Dear colleague,

A tensile load along a cube axis makes the three orientations of a tetragonal vacancy unequal in energy, and their populations then reveal the anisotropy of the defect's elastic dipole. Here is the calculation for your germanium bar, set out as a problem with its solution.

\section*{Problem}

A germanium crystal contains a dilute set of vacancies. Each has a tetragonal Jahn--Teller distortion along one of the cube axes $x=[100]$, $y=[010]$, $z=[001]$. The bar carries a uniaxial tensile stress $s=80$ MPa at $T=40$ K. The data are as follows.

\begin{itemize}
\item Elastic constants of germanium: $C_{11}=129$ GPa, $C_{12}=48$ GPa, $C_{44}=67$ GPa (compiled values, R\aa sander 2015). Their temperature is not stated; the model assumes that they hold at all temperatures used below.
\item Elastic dipole of the model vacancy: $P_\parallel=4$ eV along the distortion axis and $P_\perp=-6$ eV across it. Both components are assumed, and are taken as independent of temperature and stress.
\item The vacancies are assumed to reorient freely enough to reach thermal equilibrium among the three orientations, while their total number stays fixed.
\end{itemize}

\noindent Find
\begin{enumerate}
\item[(a)] the strains and the orientation energies for a load along $[001]$;
\item[(b)] the ratio $n_z/n_x$ and the fraction of vacancies in each orientation;
\item[(c)] the populations when the same load acts along $[111]$;
\item[(d)] the temperature at which $n_z/n_x=3$ under the load along $[001]$.
\end{enumerate}

\section*{Solution}

\subsection*{Energy of one orientation}

Tensile stress and extension count as positive, and shear strains are tensor components. Let $\rho_\alpha$ be the number of vacancies per volume with distortion axis $\alpha$. The elastic dipole $P^{\alpha}_{ij}$ is defined by the term linear in strain in the enthalpy per volume at fixed load,
\begin{equation}
h=\tfrac12\,\varepsilon_{ij}C_{ijkl}\varepsilon_{kl}-\sum_\alpha\rho_\alpha P^{\alpha}_{ij}\varepsilon_{ij}-\sigma_{ij}\varepsilon_{ij},
\end{equation}
where repeated Latin indices are summed. The defect energy at zero strain is left out, because cubic symmetry makes it the same for all three orientations.

The crystal adopts the strain that minimises $h$. At this minimum $\partial h/\partial\varepsilon_{ij}=0$, so the derivative of the minimum value with respect to $\rho_\alpha$ comes from the explicit dependence on $\rho_\alpha$ alone. In the dilute limit the strain is that of the host crystal, and one vacancy contributes
\begin{equation}
E_\alpha=-P^{\alpha}_{ij}\varepsilon_{ij}.
\end{equation}

For a tetragonal defect the dipole is diagonal in the cube axes. With $\Delta P=P_\parallel-P_\perp$ it has the component $P_\perp+\Delta P$ along $\alpha$ and $P_\perp$ along the other two axes. Hence
\begin{equation}
E_\alpha=-P_\perp\,\mathrm{Tr}\,\varepsilon-\Delta P\,\varepsilon_{\alpha\alpha}
\qquad\text{(no sum over }\alpha).
\label{eq:energy}
\end{equation}
The first term is common to all orientations. The second separates them through the normal strain along the distortion axis.

\subsection*{Strain for any load direction}

Let the load act along the unit vector $\mathbf m$, so that $\sigma_{ij}=s\,m_im_j$. Hooke's law for a cubic crystal gives, without summation over $i$,
\begin{equation}
s\,m_i^2=(C_{11}-C_{12})\,\varepsilon_{ii}+C_{12}\,\mathrm{Tr}\,\varepsilon .
\label{eq:hooke}
\end{equation}
Adding the three equations gives $\mathrm{Tr}\,\varepsilon=s/(C_{11}+2C_{12})$. Subtracting the equation for $j$ from that for $i$ removes the trace:
\begin{equation}
\varepsilon_{ii}-\varepsilon_{jj}=\frac{s\,(m_i^2-m_j^2)}{C_{11}-C_{12}} .
\end{equation}

At equilibrium the populations follow the Boltzmann law, $n_i/n_j=\exp[-(E_i-E_j)/kT]$. Therefore
\begin{equation}
\frac{n_i}{n_j}=\exp\!\left[\frac{s\,\Delta P\,(m_i^2-m_j^2)}{(C_{11}-C_{12})\,kT}\right].
\label{eq:general}
\end{equation}

\subsection*{(a) Strains and energies under $[001]$ load}

Now $m_z=1$ and $m_x=m_y=0$. Equation~(\ref{eq:hooke}) and the trace give
\begin{align}
\varepsilon_{zz}&=\frac{(C_{11}+C_{12})\,s}{(C_{11}-C_{12})(C_{11}+2C_{12})}
=0.0777\,\%,\\
\varepsilon_{xx}=\varepsilon_{yy}&=-\frac{C_{12}\,s}{(C_{11}-C_{12})(C_{11}+2C_{12})}
=-0.0211\,\%.
\end{align}
Inserting these strains in equation~(\ref{eq:energy}) gives
\begin{equation}
E_z=-5.64\ \mathrm{meV},\qquad
E_x=E_y=4.24\ \mathrm{meV}.
\end{equation}
The splitting is
\begin{equation}
E_x-E_z=\frac{s\,\Delta P}{C_{11}-C_{12}}
=\frac{(80\ \mathrm{MPa})(10\ \mathrm{eV})}{81\ \mathrm{GPa}}
=9.88\ \mathrm{meV}.
\end{equation}
The pressure units cancel and leave an energy. The orientation along the load lies lowest because $\Delta P>0$ and $s>0$.

\subsection*{(b) Populations under $[001]$ load}

The thermal energy is $kT=3.45$ meV. Equation~(\ref{eq:general}) becomes
\begin{equation}
\frac{n_z}{n_x}=\exp\!\left[\frac{s\,(P_\parallel-P_\perp)}{(C_{11}-C_{12})\,kT}\right]
=\exp(2.87)=17.6.
\end{equation}
Write $r=n_z/n_x$. Since $n_y=n_x$, the fractions of the total $n=n_x+n_y+n_z$ are
\begin{equation}
\frac{n_z}{n}=\frac{r}{r+2}=0.898,\qquad
\frac{n_x}{n}=\frac{n_y}{n}=\frac{1}{r+2}=0.0511.
\end{equation}
Without load each fraction is $1/3$. A compressive load of the same magnitude changes the sign of $s$ and turns $r$ into $1/r$, so the direction of the change in population gives the sign of $\Delta P$.

The curves for $n_z/n$ and $n_x/n=n_y/n$ cross at zero stress, where all three orientations are equally populated. They show the fractions against the stress $s$ along $[001]$ at a fixed temperature of 40 K, with the elastic constants and dipole components of the problem. Tension gathers the vacancies in the single orientation $z$, whereas compression empties it and shares them equally between $x$ and $y$, so that each of these fractions approaches $1/2$.

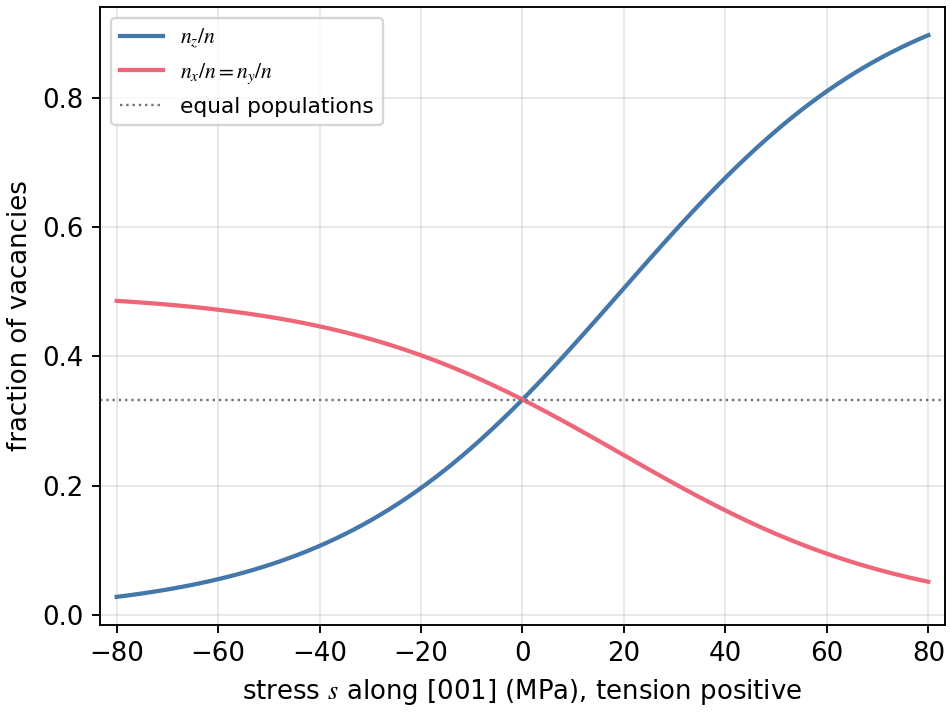

\subsection*{(c) Load along $[111]$}

Here $m_x^2=m_y^2=m_z^2=1/3$. The strain components are
\begin{align}
\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{zz}&=\frac{s}{3(C_{11}+2C_{12})}=0.0119\,\%,\\
\varepsilon_{xy}=\varepsilon_{yz}=\varepsilon_{zx}&=\frac{s}{6C_{44}}=0.0199\,\%.
\end{align}
The shear strains do no work on a dipole that is diagonal in the cube axes. The equal normal strains shift all three orientations by the same energy,
\begin{equation}
E_x=E_y=E_z=-\frac{(P_\parallel+2P_\perp)\,s}{3(C_{11}+2C_{12})}
=0.948\ \mathrm{meV}.
\end{equation}
Thus $n_x=n_y=n_z=n/3$. The $[111]$ load serves as a null test of the tetragonal assignment: within this model, unequal populations of the three orientations would contradict a dipole with tetragonal symmetry about a cube axis.

\subsection*{(d) Temperature for a chosen ratio}

Solving the result of part (b) for the temperature gives
\begin{equation}
T_r=\frac{s\,\Delta P}{k\,(C_{11}-C_{12})\ln r}.
\end{equation}
For $r=3$ this is $T_r=104$ K.

The same relation lets you extract the dipole anisotropy from your data. Plot $\ln(n_z/n_x)$ against $s/T$ for loads along $[001]$. The model predicts a straight line through the origin with slope $b$, and
\begin{equation}
P_\parallel-P_\perp=k\,(C_{11}-C_{12})\,b .
\end{equation}
The separate values of $P_\parallel$ and $P_\perp$ do not follow from these populations, because the common term in equation~(\ref{eq:energy}) cancels from every ratio.